# Thermal and modulation line shape of IETS peaks

**Conventions for all problems.** In inelastic electron tunnelling spectroscopy (IETS) an electron crosses from a tip (T) to a sample (S) and exchanges one quantum $\hbar\omega$ with a vibration. The elementary charge is $e>0$. The electrochemical potentials are $\mu_T=eV$ and $\mu_S=0$. The current $I$ is $e$ times the net number of electrons per second passing from tip to sample. Both electrodes have temperature $T$, and $k$ is Boltzmann's constant. With $f(E)=1/(e^{E/kT}+1)$ the occupations are $f_T(E)=f(E-eV)$ and $f_S(E)=f(E)$. The mode is sharp, and its mean occupation $N$ does not depend on $V$.

## Problem 1. Inelastic current from the phonon self-energy

The electron–vibration coupling is $\sum_{ij}M_{ij}c_i^\dagger c_j(b+b^\dagger)$. The junction is spin-degenerate, and $G^r$, $\Gamma_T$, $\Gamma_S$ and $M$ are independent of energy. The matrices $M$, $\Gamma_T$, $\Gamma_S$ are real and symmetric, and $G^r$ is symmetric. Find the current of electrons that change their energy by $\hbar\omega$, to second order in $M$.

**Solution.** In the Meir–Wingreen formula the flow of electrons into the sample is

$$\frac{2}{h}\int dE\,\mathrm{Tr}\big[\Gamma_S(1-f_S)(-iG^<)\big].$$

The vibration contributes $G^r\Sigma^<_{ph}G^a$ to $G^<$. To second order in $M$ its self-energy is

$$\Sigma^<_{ph}(E)=M\big[(N+1)G_0^<(E+\hbar\omega)+N\,G_0^<(E-\hbar\omega)\big]M .$$

The first term feeds the energy $E$ by emission from $E+\hbar\omega$, the second by absorption from $E-\hbar\omega$. The part of $-iG_0^<$ that originates in the tip is $G^r\Gamma_TG^a f_T$. Inserting it gives the inelastic rate from tip to sample,

$$W_{TS}=\frac{2\tau}{h}\int dE\,\big[(N+1)f_T(E+\hbar\omega)+Nf_T(E-\hbar\omega)\big]\big[1-f_S(E)\big],$$

$$\tau=\mathrm{Tr}\big[\Gamma_S\,G^rM\,G^r\Gamma_TG^a\,MG^a\big].$$

The reverse rate $W_{ST}$ has the labels T and S exchanged. A trace is unchanged by transposition, and all matrices in it are symmetric, so the exchanged trace equals $\tau$ after a cyclic shift. Both directions therefore share one prefactor. With $G_i=2e^2\tau/h$ the inelastic current is

$$I=e(W_{TS}-W_{ST}),\qquad \frac{2e\tau}{h}=\frac{G_i}{e}.$$

This $I$ is the inelastic channel. The second-order change of the elastic transmission is a separate term and is not part of it.

## Problem 2. The energy integral

Evaluate the integrals of Problem 1 and write $I(V)$ in closed form.

**Solution.** Each integral becomes, after a shift of $E$,

$$F(\Delta)=\int_{-\infty}^{\infty}dE\,f(E-\Delta)\,[1-f(E)] .$$

The difference of two Fermi functions can be written as

$$f(E-\Delta)-f(E)=f(E-\Delta)[1-f(E)]-f(E)[1-f(E-\Delta)] .$$

Because $f(E)/[1-f(E)]=e^{-E/kT}$, the second product equals $e^{-\Delta/kT}$ times the first. Hence

$$f(E-\Delta)[1-f(E)]=\frac{f(E-\Delta)-f(E)}{1-e^{-\Delta/kT}} .$$

The integral of the numerator over all energies is $\Delta$, so

$$F(\Delta)=\frac{\Delta}{1-e^{-\Delta/kT}}=kT\,g\!\left(\frac{\Delta}{kT}\right),\qquad g(x)=\frac{x}{1-e^{-x}} .$$

The energy balance $\Delta$ is $eV-\hbar\omega$ for emission and $eV+\hbar\omega$ for absorption on the way to the sample. On the way back it is $-eV-\hbar\omega$ and $-eV+\hbar\omega$. Therefore

$$I=\frac{G_i}{e}\Big\{(N+1)\big[F(eV-\hbar\omega)-F(-eV-\hbar\omega)\big]+N\big[F(eV+\hbar\omega)-F(\hbar\omega-eV)\big]\Big\}.$$

The closed form of $F$ obeys $F(\Delta)-F(-\Delta)=\Delta$. Using this for the two backward terms gives

$$I=\frac{G_i}{e}\Big\{F(eV-\hbar\omega)-F(eV+\hbar\omega)+(2N+1)eV+\hbar\omega\Big\}.$$

At $V=0$ the braces vanish, as they must at equal electrochemical potentials. The occupation $N$ multiplies a term linear in $V$, so it changes the slope of $I(V)$ but not its curvature.

## Problem 3. The thermal line

Derive $d^2I/dV^2$. Give the height and the area of the term centred at $eV=\hbar\omega$.

**Solution.** Let $x_\pm=(eV\pm\hbar\omega)/kT$. Two derivatives with respect to $V$ bring a factor $(e/kT)^2$, and the linear terms drop out:

$$\frac{d^2I}{dV^2}=\frac{eG_i}{kT}\big[p(x_-)-p(x_+)\big],\qquad p(x)=g''(x).$$

Write $g(x)=x+x/(e^x-1)$. Then

$$p(x)=-\frac{(x+2)e^x}{(e^x-1)^2}+\frac{2x\,e^{2x}}{(e^x-1)^3}
=e^x\,\frac{(x-2)e^x+x+2}{(e^x-1)^3}.$$

Dividing numerator and denominator by $e^{3x/2}$ gives the equivalent form

$$p(x)=\frac{(x/2)\coth(x/2)-1}{2\sinh^2(x/2)},$$

which shows that $p$ is even. For small $x$ the bracket $(x-2)e^x+x+2$ starts with $x^3/6$, so $p(0)=1/6$. The area is

$$\int_{-\infty}^{\infty}p\,dx=g'(\infty)-g'(-\infty)=1-0=1 .$$

The term $p(x_-)$ thus contributes a peak at $eV=\hbar\omega$ with height $eG_i/(6kT)$ and area $G_i$ on the voltage axis. That area is the step which this term adds to the differential conductance. The term $-p(x_+)$ is the mirror image, a dip at $eV=-\hbar\omega$.

## Problem 4. The thermal width

Show that $p$ has a single maximum and find its full width at half maximum (FWHM) and its variance.

**Solution.** Measure energies in units of $kT$ and let $\ell(y)=1/[4\cosh^2(y/2)]$, which is the negative derivative of the Fermi function. Differentiating the integral for $F$ twice with respect to $\Delta$, with one integration by parts, gives

$$p(x)=\int_{-\infty}^{\infty}\ell(y-x)\,\ell(y)\,dy .$$

One factor $\ell$ comes from the filled states of the first electrode and one from the empty states of the second. Each $\ell$ is a normalised, symmetric density with one maximum. By Wintner's theorem the convolution of two such densities is again symmetric and does not increase away from its centre. Since $p$ is analytic and not constant, it decreases strictly for $x>0$. The half-height condition

$$p(x_h)=\tfrac12\,p(0)=\tfrac1{12}$$

therefore has one positive root, $x_h=$ 2.720. The width on the energy axis is

$$e\,W_T=2x_h\,kT=c_T\,kT,\qquad c_T=5.44.$$

The variance of $\ell$ is $\pi^2/3$. Variances add under convolution, so $p$ has variance $2\pi^2/3$, and the thermal line has variance $(2\pi^2/3)(kT/e)^2$ on the voltage axis.

## Problem 5. What the second harmonic measures

The bias is $V(t)=V_0+V_m\cos\Omega t$, and the current follows it instantaneously. A lock-in amplifier returns the coefficient $I_2$ of $\cos2\Omega t$. Express $I_2$ through $I''=d^2I/dV^2$ for any amplitude $V_m$.

**Solution.** With $\theta=\Omega t$ and the symmetry $\theta\to2\pi-\theta$, the Fourier coefficient is

$$I_2=\frac2\pi\int_0^\pi I(V_0+V_m\cos\theta)\cos2\theta\,d\theta .$$

Integrate by parts with $\cos2\theta=\frac{d}{d\theta}(\tfrac12\sin2\theta)$. The boundary term vanishes, and $\sin2\theta=2\sin\theta\cos\theta$ leaves

$$I_2=\frac{2V_m}\pi\int_0^\pi I'\,\sin^2\theta\cos\theta\,d\theta .$$

Integrate again with $\sin^2\theta\cos\theta=\frac{d}{d\theta}(\tfrac13\sin^3\theta)$:

$$I_2=\frac{2V_m^2}{3\pi}\int_0^\pi I''(V_0+V_m\cos\theta)\,\sin^4\theta\,d\theta .$$

Now set $v=V_m\cos\theta$. Then $\sin^4\theta\,d\theta$ becomes $(V_m^2-v^2)^{3/2}dv/V_m^4$ with $v$ running from $-V_m$ to $V_m$. The integral of $\sin^4\theta$ from 0 to $\pi$ is $3\pi/8$, which fixes the normalised kernel:

$$I_2(V_0)=\frac{V_m^2}{4}\int_{-V_m}^{V_m}K(v)\,I''(V_0+v)\,dv,\qquad K(v)=\frac{8}{3\pi V_m^4}\,(V_m^2-v^2)^{3/2}.$$

The kernel is even, so this is a convolution of $I''$ with $K$. For $V_m\to0$ it reduces to $I_2=V_m^2I''/4$.

## Problem 6. The modulation width

Find the FWHM and the variance of $K$, in terms of $V_m$ and of $V_{rms}=V_m/\sqrt2$.

**Solution.** With $u=v/V_m$ the half-height condition is $(1-u^2)^{3/2}=1/2$. Its positive solution is $u_h=\sqrt{1-2^{-2/3}}$, and hence

$$W_m=2u_hV_m=c_m V_m,\qquad c_m=1.22.$$

In terms of the root-mean-square amplitude, $W_m=\sqrt2\,c_m V_{rms}$ with $\sqrt2\,c_m=$ 1.72. The variance is

$$\frac{8V_m^2}{3\pi}\int_0^\pi\sin^4\theta\cos^2\theta\,d\theta=\frac{8V_m^2}{3\pi}\cdot\frac{\pi}{16}=\frac{V_m^2}{6}=\frac{V_{rms}^2}{3}.$$

## Problem 7. Both broadenings together

Drop the mirror term $p(x_+)$. Write the recorded line in scaled form, give its variance, and bound its peak height.

**Solution.** Let $x=(eV_0-\hbar\omega)/kT$ and $r=eV_m/kT$. Problems 3 and 5 give

$$I_2=\frac{G_ikT}{e}A(x,r),\qquad A(x,r)=\frac{r^2}{4}S(x,r),$$

$$S(x,r)=\frac{8}{3\pi}\int_0^\pi\sin^4\theta\;p(x+r\cos\theta)\,d\theta .$$

The same $A$ follows directly from the current. Since $g(y)=y/2+(y/2)\coth(y/2)$ and the linear part has no second harmonic,

$$A(x,r)=\frac2\pi\int_0^\pi\frac{y}{2}\coth\frac{y}{2}\,\cos2\theta\,d\theta,\qquad y=x+r\cos\theta .$$

Wintner's theorem applies once more, and $S$ is analytic in $x$. The recorded line is therefore symmetric, with one maximum at $x=0$ and one pair of half-height points. Its variance on the voltage axis is the sum

$$\sigma^2=\frac{2\pi^2}{3}\left(\frac{kT}{e}\right)^2+\frac{V_{rms}^2}{3}.$$

This sum rule holds for variances. It does not carry over to the FWHM as it stands, because the ratio of squared FWHM to variance is 4.50 for the thermal line and 8.88 for the kernel. The combined FWHM follows from $A(x_c,r)=\tfrac12A(0,r)$ as $W=2x_ckT/e$.

At the peak, the convolution averages each factor over the other. It lies below the maximum of the thermal line and below the maximum of the kernel:

$$I_2^{peak}<\frac{eG_iV_m^2}{24\,kT},\qquad I_2^{peak}<\frac{2\,G_iV_m}{3\pi}.$$

The first bound is approached for $r\to0$, where the kernel is narrow. The second is approached for $r\to\infty$, where the thermal line is narrow. The peak signal thus grows as $V_m^2$ for weak modulation and as $V_m$ for strong modulation.

## Problem 8. Out-of-plane phonon of graphene under an STM tip

A graphene sheet below the tip of a scanning tunnelling microscope (STM) is modelled by one sharp out-of-plane mode of assumed energy 63 meV and an assumed inelastic conductance step $G_i=$ 1 nA/V. The premises of Problem 1 hold, and the elastic current is taken as linear in $V$. The temperature is 6 K. Find the recorded FWHM and peak signal for $V_{rms}=$ 1, 3 and 6 mV.

**Solution.** The linear elastic current has no second harmonic, so the signal is that of Problem 7. The thermal energy is $kT=$ 0.517 meV, which gives the thermal width

$$W_T=\frac{c_T\,kT}{e}=2.81\ \text{mV}.$$

The modulation width equals the thermal width at

$$V_{rms}^{*}=\frac{W_T}{\sqrt2\,c_m}=1.63\ \text{mV}.$$

The first modulation in the list lies below this value and the other two lie above it. Solving the half-height condition for each $r$ gives the following table. Its fourth column is the quadrature sum $\sqrt{W_T^2+W_m^2}$.

| $V_{rms}$ (mV) | $W_m$ (mV) | $W$ (mV) | quadrature (mV) | $I_2^{peak}$ (pA) |
|---|---|---|---|---|
| 1 | 1.72 | 3.19 | 3.30 | 0.144 |
| 3 | 5.16 | 5.58 | 5.88 | 0.782 |
| 6 | 10.3 | 10.4 | 10.7 | 1.74 |

In all three cases the combined width exceeds both $W_T$ and $W_m$, and it is smaller than the quadrature sum.

The FWHM of the recorded line is plotted against $V_{rms}$ at a fixed temperature of 6 K, together with its thermal and modulation limits and the quadrature sum. The combined width $W$ leaves the thermal width $W_T$ as the modulation grows and approaches $W_m$ well beyond the crossing of the two limits at $V_{rms}^{*}=$ 1.63 mV. The quadrature sum runs above $W$ and still overestimates it at the strongest modulation shown.

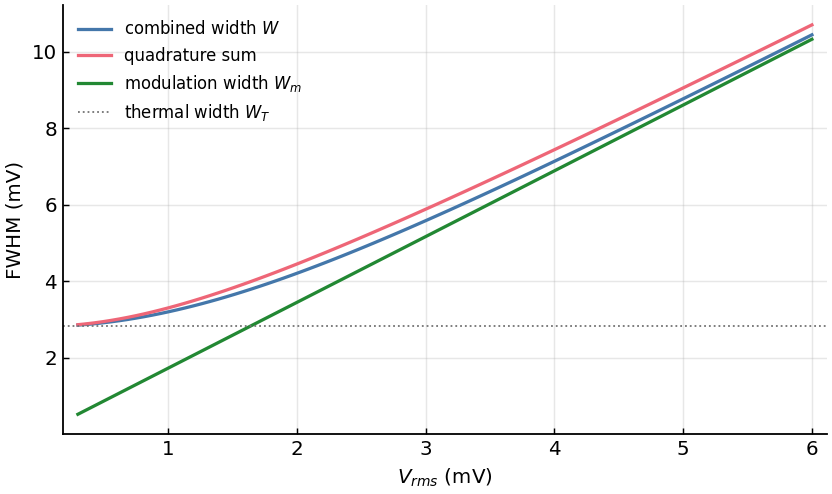

It remains to justify dropping the mirror term. Between the half-height points of the broadest line, the modulated bias keeps $x_+$ above $2\hbar\omega/kT-r-x_c$. Since $p$ decreases, the mirror term is there at most 2.0 × 10⁻⁹¹ of the peak value $S(0,r)$. The model line is therefore centred at $V_0=\hbar\omega/e=$ 63.0 mV, with an inverted copy at the opposite bias.

## Problem 9. Choosing the modulation

In the model of Problem 8, at the same temperature, the line shall have a total FWHM of $W=$ 8 mV. Which $V_{rms}$ achieves this?

**Solution.** The half-height point is now given, $x_c=eW/(2kT)=$ 7.74, and $r$ is the unknown in

$$A(x_c,r)=\tfrac12A(0,r).$$

The numerical root is $r=$ 12.4. It gives

$$V_{rms}=\frac{r\,kT}{\sqrt2\,e}=4.54\ \text{mV}.$$

The quadrature rule would give $\sqrt{W^2-W_T^2}/(\sqrt2\,c_m)=$ 4.35 mV, which is smaller.  With the root found here the peak is

$$I_2^{peak}=\frac{G_ikT}{e}A(0,r)=1.28\ \text{pA},$$

compared with 1.22 pA for the modulation from the quadrature rule.